The energy of an electronic transition is found by spectroscopy and the distance between two atoms by a structural method. At a defect that changes shape when it changes charge, the two are tied together by a force.

Take an oxygen vacancy in silica, where two silicon atoms face each other across the missing oxygen and share two bonding electrons. Light can remove one electron so fast that the atoms stay where they are. They then settle at a new separation, and an electron may return, again too fast for them to follow. The figure shows both events in a model with independent electrons, one coordinate and round parameters. It illustrates the mechanism and does not predict values for real silica, where the positive vacancy can also pucker and lose this symmetric form.

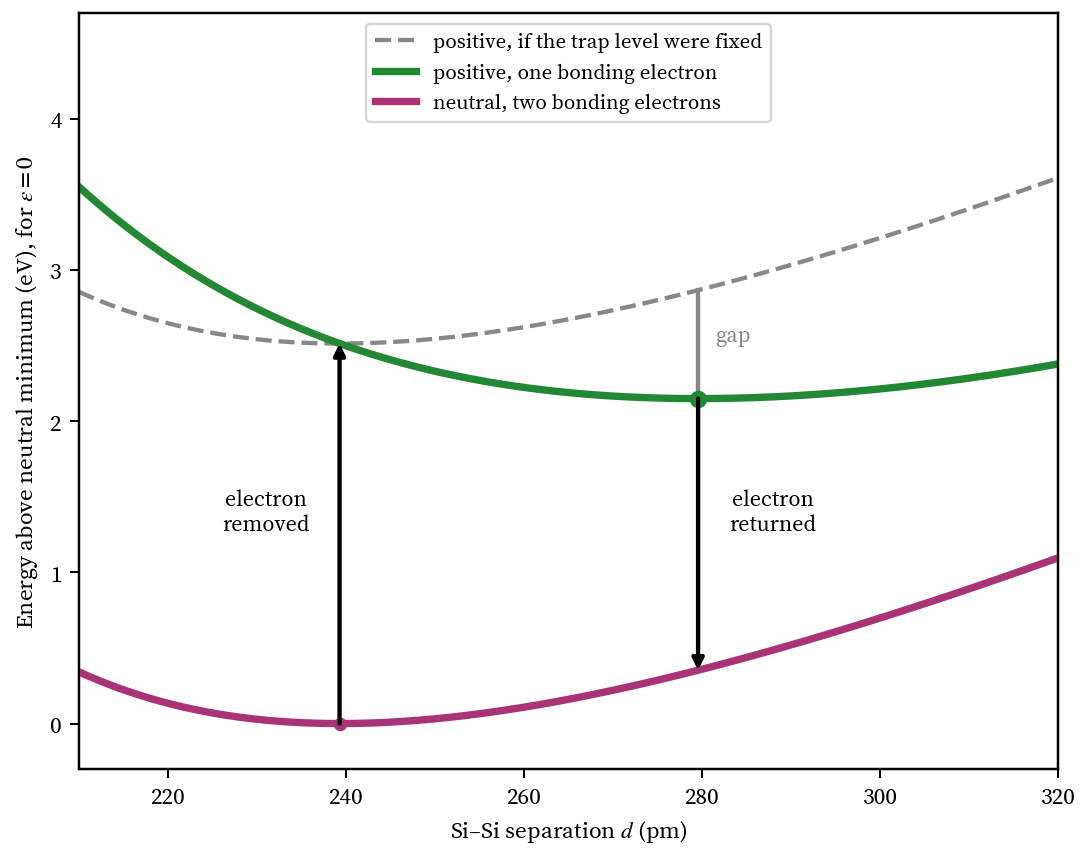

The dashed curve is the magenta one lifted by the length of the left arrow. The grey bar marked "gap" is therefore the amount by which the removal energy exceeds the return energy. This is the spectroscopic quantity. The structural quantity is the horizontal distance between the two dots. Read both from the axes and divide the first by the second: the result is about 0.018 eV/pm, or 2.9 nN.

To see whose force this is, follow the vertical distance between the green and magenta curves. The two states differ by one bonding electron. In the model, everything else that acts on the silicon atoms, the repulsion of their cores and the strain of the oxide network, is the same in both and cancels. The rate at which the curves approach each other is thus the inward pull of that single electron. Added up from one dot to the other, it gives

$$E_{\text{removed}}-E_{\text{returned}}=\bar F\,\Delta d ,$$

where $\Delta d$ is the growth in separation and $\bar F$ the pull of one bonding electron, averaged over that distance.

The figure also shows this pull at each end of the path. Above the magenta dot, the neutral curve is flat, so the whole slope of the green curve there is due to the missing electron: about 0.021 eV/pm downhill. Below the green dot the roles are exchanged. The positive curve is flat, and the magenta curve climbs at about 0.015 eV/pm, because the returned electron pulls the atoms together again. The pull has weakened with distance, as the two orbitals couple less, and the average found from the bar lies between the two slopes.

The stiffness of the oxide appears nowhere in the relation. It helps to decide how far the atoms move, but once $\Delta d$ is known, the two transition energies give the average pull of one bonding electron. If the surroundings also pushed differently in the two charge states, the same quotient would give the average difference in total force between those states.